Lamb shift of laser-dressed states and Mollow sidebands: the 1S–2P3/2 line of hydrogen

LECTURER: We want the distance of the Mollow sidebands from the laser line, and how radiative corrections move them. The model is one electron bound to a fixed, spinless nucleus of charge Ze, driven by a monochromatic laser. I keep two states. The lower state g is 1S1/2 with m_j = 1/2, the upper state e is 2P3/2 with m_j = 3/2. The energy ħω₀ separates them, and the detuning is Δ = ω_L − ω₀.

STUDENT: Why that member of 2P3/2?

LECTURER: It is a plain product, orbital 2p with m = 1 times spin up, and g is 1s times spin up. The laser field is

E(t) = E₀ Re[ε exp(−iω_L t)], ε = −(x̂ + iŷ)/√2.

The electron has charge −e, so its coupling is +e E(t)·r. The part with exp(−iω_L t) contains ε·r and raises m by one, which links g to e. The part with exp(+iω_L t) contains ε*·r and lowers m by one, so it does not lift g to e. Within this pair there is no counter-rotating term to drop.

PROBLEM 1. Let ħΩ/2 be the coupling between g and e, with phases chosen so that Ω > 0. Find the dressed levels and the frequencies of the fluorescence.

SOLUTION 1.

LECTURER: Count laser photons. The states |g, N+1⟩ and |e, N⟩ form manifold N, and their energies differ by ħΔ. Measured from their mean, and divided by ħ, the Hamiltonian in this order of states is

½ [[Δ, Ω], [Ω, −Δ]].

Its eigenvalues are ±W/2 with

W = √(Δ² + Ω²).

With cos 2θ = Δ/W and sin 2θ = Ω/W the eigenstates are

|+⟩ = cos θ |g, N+1⟩ + sin θ |e, N⟩
|−⟩ = −sin θ |g, N+1⟩ + cos θ |e, N⟩.

STUDENT: That gives two levels. Where do three lines come from?

LECTURER: From the next manifold down. Fluorescence takes |e, N⟩ to |g, N⟩, and |g, N⟩ belongs to manifold N−1. Take N so large that Ω may be set equal in neighbouring manifolds. They then have the same splitting and lie ħω_L apart. The four transitions have these frequencies and amplitudes:

+ to −: ω_L + W, amplitude −sin²θ
− to +: ω_L − W, amplitude cos²θ
+ to + and − to −: ω_L, amplitudes ± sin θ cos θ.

For Ω > 0 none of the amplitudes vanishes. The sidebands lie at ω_L ± W.

STUDENT: The levels decay. Doesn't damping move the sidebands too?

LECTURER: Test it at Δ = 0. Let Γ be the decay rate of e back to g. In the optical Bloch equations one quadrature of the dipole couples to the inversion through the matrix

[[−Γ/2, Ω], [−Ω, −Γ]].

Its eigenvalues are −3Γ/4 ± i√(Ω² − Γ²/16) for Ω > Γ/4. By the quantum regression theorem the same eigenvalues govern the spectrum. The sideband has half-width 3Γ/4, and its oscillation frequency is lowered from Ω by (1/32) Γ²/Ω to leading order in Γ/Ω. We shall compare that number with the radiative correction at the end.

PROBLEM 2. Radiative corrections shift the bare levels by ħL_g and ħL_e. How far does the sideband offset W move, to first order in L = L_e − L_g?

SOLUTION 2.

STUDENT: The transition frequency moves by L. Shouldn't the sidebands move by L as well?

LECTURER: Follow the detuning. At fixed laser frequency, ω₀ → ω₀ + L means Δ → Δ − L. Differentiating W gives

δW = −L Δ/√(Δ² + Ω²).

The upper sideband moves by δW and the lower one by −δW. Since |Δ| < W, the displacement is smaller than |L|.

STUDENT: I would rather average the Lamb shift over each dressed state. Do I get the same?

LECTURER: Use the weights from Problem 1. State + shifts by L_g cos²θ + L_e sin²θ, and state − by L_g sin²θ + L_e cos²θ. The difference is

(L_g − L_e) cos 2θ = −L Δ/W.

At Δ = 0 both dressed states contain g and e in equal parts. They shift together, and their splitting stays put in first order.

STUDENT: So on resonance the Lamb shift is gone?

LECTURER: In first order, yes. But ask which resonance you mean. If the laser sits at the unshifted frequency, the offset is √(Ω² + L²), which exceeds Ω by ½ L²/Ω to leading order. If it sits at the shifted frequency, the detuning vanishes with L included, and the offset is the Rabi frequency itself. Any radiative change must then come from Ω.

PROBLEM 3. Find the leading logarithmic radiative correction to the electron's Hamiltonian, with the laser switched on. Use ħ = c = 1 here, so that α = e²/(4π), and let m be the electron mass.

SOLUTION 3.

LECTURER: The electron emits and reabsorbs a photon of energy k. We treat the photon in the dipole approximation, with coupling through the velocity p/m. The laser enters through e E·r, so p/m remains the velocity. Summing over photon directions and polarisations gives the second-order operator

−(2α/(3πm²)) ∫ k dk p·(H − i∂_t + k)⁻¹ p.

Expand the inverse for k above the atomic energies:

(H − i∂_t + k)⁻¹ = 1/k − (H − i∂_t)/k² + …

The first term gives a multiple of p². A free electron has the same term, and it is absorbed in the mass. The second term contains ∫ dk/k. With Bethe's limits, from m(Zα)² to m, this integral is

Λ = ln (Zα)⁻².

What remains at logarithmic accuracy is (2α/(3πm²)) Λ p·(H − i∂_t) p.

STUDENT: There is a time derivative in it. How is that a potential?

LECTURER: A dressed state is a phase factor times a function periodic in time, and its first-order quasi-energy shift is the mean of this operator over one period. On a solution of the Schrödinger equation, i∂_t pψ = pHψ, so the operator becomes p·Hp − p²H. Replacing p²H by Hp² changes the expectation value by a multiple of d⟨p²⟩/dt. That averages to zero over a period. Take half of each form:

p·Hp − ½(p²H + Hp²) = ½ Σᵢ [pᵢ, [H, pᵢ]] = ½ ∇²U,

where U is the total potential energy. The correction is therefore

δV = (α/(3πm²)) Λ ∇²U.

STUDENT: And U contains the laser. Then there must be a logarithmic correction to the laser vertex.

LECTURER: Apply the Laplacian:

U = −Zα/r + e E(t)·r.

The laser term is linear in r, so its Laplacian vanishes. The Coulomb term leaves

δV = (4α(Zα)/(3m²)) Λ δ³(r).

In this gauge and at this accuracy the laser coupling receives no direct logarithm.

STUDENT: What does δV do to the two levels?

LECTURER: For 1s, |ψ(0)|² = (Zαm)³/π. The shift is a·m(Zα)² with the dimensionless number

a = (4α/(3π)) (Zα)² Λ.

The 2p function vanishes at the origin, so its logarithmic shift is zero. With c restored, ħL = −a mc²(Zα)². The ground state rises and the transition frequency falls.

PROBLEM 4. Find the relative change of the 1s–2p dipole matrix element caused by δV, and so the change of Ω at fixed E₀.

SOLUTION 4.

STUDENT: Wait. We've found that the vertex has no logarithm, and the level shifts were used up in Problem 2. What could be left?

LECTURER: The wave function. The contact potential mixes other s states into 1s, and the laser couples those to 2p. The two-state average in Problem 2 does not contain this. The 2p function is unaffected, since δV acting on it gives zero.

Measure lengths in a₀/Z and energies in mc²(Zα)². Then ψ = exp(−r)/√π and δV = πa δ³(r). Write the first-order change of ψ as a f(r) ψ. It obeys

(H₀ − E₁) fψ = (1 − π δ³(r)) ψ.

For r > 0 this reads

f″ + (2/r − 2) f′ = −2.

Multiply by r² exp(−2r) and integrate inwards from infinity. The homogeneous solution of f′ grows as exp(2r)/r² and is excluded by normalisability. The result is

f′ = 1 + 1/r + 1/(2r²)
f = r + ln r − 1/(2r) + C.

STUDENT: You solved it for r > 0. Who guarantees the delta function?

LECTURER: The singular term. Since ∇²(1/r) = −4π δ³(r), we have −½ ∇²(−1/(2r)) = −π δ³(r), which is the required source. The constant follows from normalisation, which to first order demands that f average to zero over the 1s density. In that state ⟨r⟩ = 3/2, ⟨ln r⟩ = 3/2 − γ − ln 2 and ⟨1/r⟩ = 1, with γ Euler's constant. Hence

C = γ + ln 2 − 5/2.

Now the dipole element. Its radial integrand is proportional to r⁴ exp(−3r/2), the product of r³, the 1s factor exp(−r) and the 2p factor r exp(−r/2). The relative change is a times the average of f with this weight. The averages are

r: 10/3
ln r: 25/12 − γ − ln(3/2)
1/r: 3/8.

Adding them up, γ cancels:

10/3 + 25/12 − 3/16 − 5/2 − ln(3/2) + ln 2 = 131/48 + ln(4/3).

Multiply by a. At fixed field amplitude

δΩ/Ω = (α/π)(Zα)² [(4/3) ln(4/3) + 131/36] ln (Zα)⁻².

STUDENT: Positive, although the potential pushes the electron away from the nucleus?

LECTURER: Positive because of that. f increases with r, so the perturbed 1s function carries more weight at large r. The dipole integrand weights those distances more strongly than the 1s density does.

PROBLEM 5. Apply the results to hydrogen, Z = 1, for a field amplitude E₀ = 10⁷ V/m. (a) The laser lies 50 GHz above the transition frequency without Lamb shift. How far does the Lamb shift move the sidebands? (b) The laser is tuned to the Lamb-shifted resonance. What is left?

SOLUTION 5.

LECTURER: First the Rabi frequency without radiative corrections, from nonrelativistic wave functions. The radial integral times the angular factor 1/√3 gives

⟨e|ε·r|g⟩ = (128√2/243) a₀ = 0.745 a₀.

The exponential in E(t) carries a factor 1/2, which matches the 1/2 in ħΩ/2, so Ω = eE₀⟨e|ε·r|g⟩/ħ. This gives Ω/2π = 95.3 GHz.

The logarithmic term of Problem 3 gives a = 1.62 × 10⁻⁶ and L/2π = −10.7 GHz. This number contains the leading logarithm alone, without the non-logarithmic terms of the same power of α.

(a) Without the Lamb shift the offset is W/2π = 108 GHz. The first-order formula gives

δW/2π = −(L/2π) Δ/W = +4.96 GHz.

STUDENT: L isn't tiny compared with Δ here. Do you trust first order?

LECTURER: Put Δ − L into the square root. The offset becomes 113 GHz, a change of 5.36 GHz. The two changes agree within a tenth of the larger one. L is negative and Δ positive, so both sidebands move away from the laser line.

The detuning Δ/2π is varied in the plot at the fixed field amplitude E₀ = 10⁷ V/m, and the curves show the change of the sideband offset due to L, from the full square root and from the first-order formula. At Δ = 0 the first-order change vanishes while the full one is still positive. Far from resonance on either side the two curves draw together and approach the full Lamb shift, with opposite signs on the two sides.

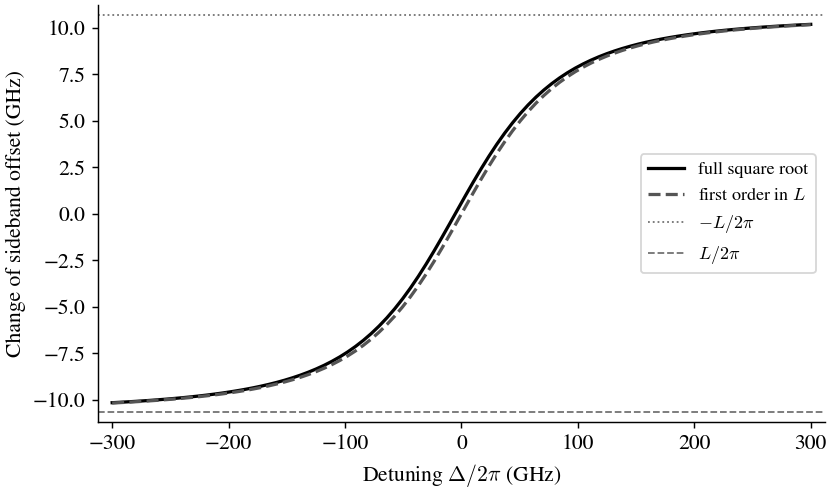

(b) Now Δ = 0 with the Lamb shift included. The dipole correction gives

δΩ/Ω = 4.90 × 10⁻⁶, δΩ/2π = 0.467 MHz.

STUDENT: And if I tune to the unshifted frequency by mistake?

LECTURER: Then ½ L²/Ω adds 598 MHz, which is larger than the correction you are after. The tuning to the shifted resonance matters.

STUDENT: You promised a comparison with damping.

LECTURER: State e decays to g at the rate Γ = 4αω₀³|⟨e|ε·r|g⟩|²/(3c²). With ħω₀ = (3/8) mc²α² this gives Γ/2π = 99.8 MHz. Damping lowers the sideband frequency by 3.26 kHz, which is less than the dipole correction. The half-width 3Γ/4 corresponds to 74.8 MHz and is larger than that correction. So δΩ displaces the centre of a broader line.

STUDENT: Let me collect it in one formula. With Δ measured from the transition frequency without Lamb shift, and Ω without radiative corrections:

offset = √((Δ − L)² + Ω²(1 + δΩ/Ω)²).

LECTURER: Yes. To first order in the radiative terms its change is

δW = (−LΔ + Ω δΩ)/√(Δ² + Ω²).

The first term is the bare Lamb shift, weighted by the detuning. The second survives at Δ = 0, and its leading logarithm is the dipole correction of Problem 4. The premises are two driven states, a fixed nucleus, a classical field of given amplitude and logarithmic accuracy in Zα.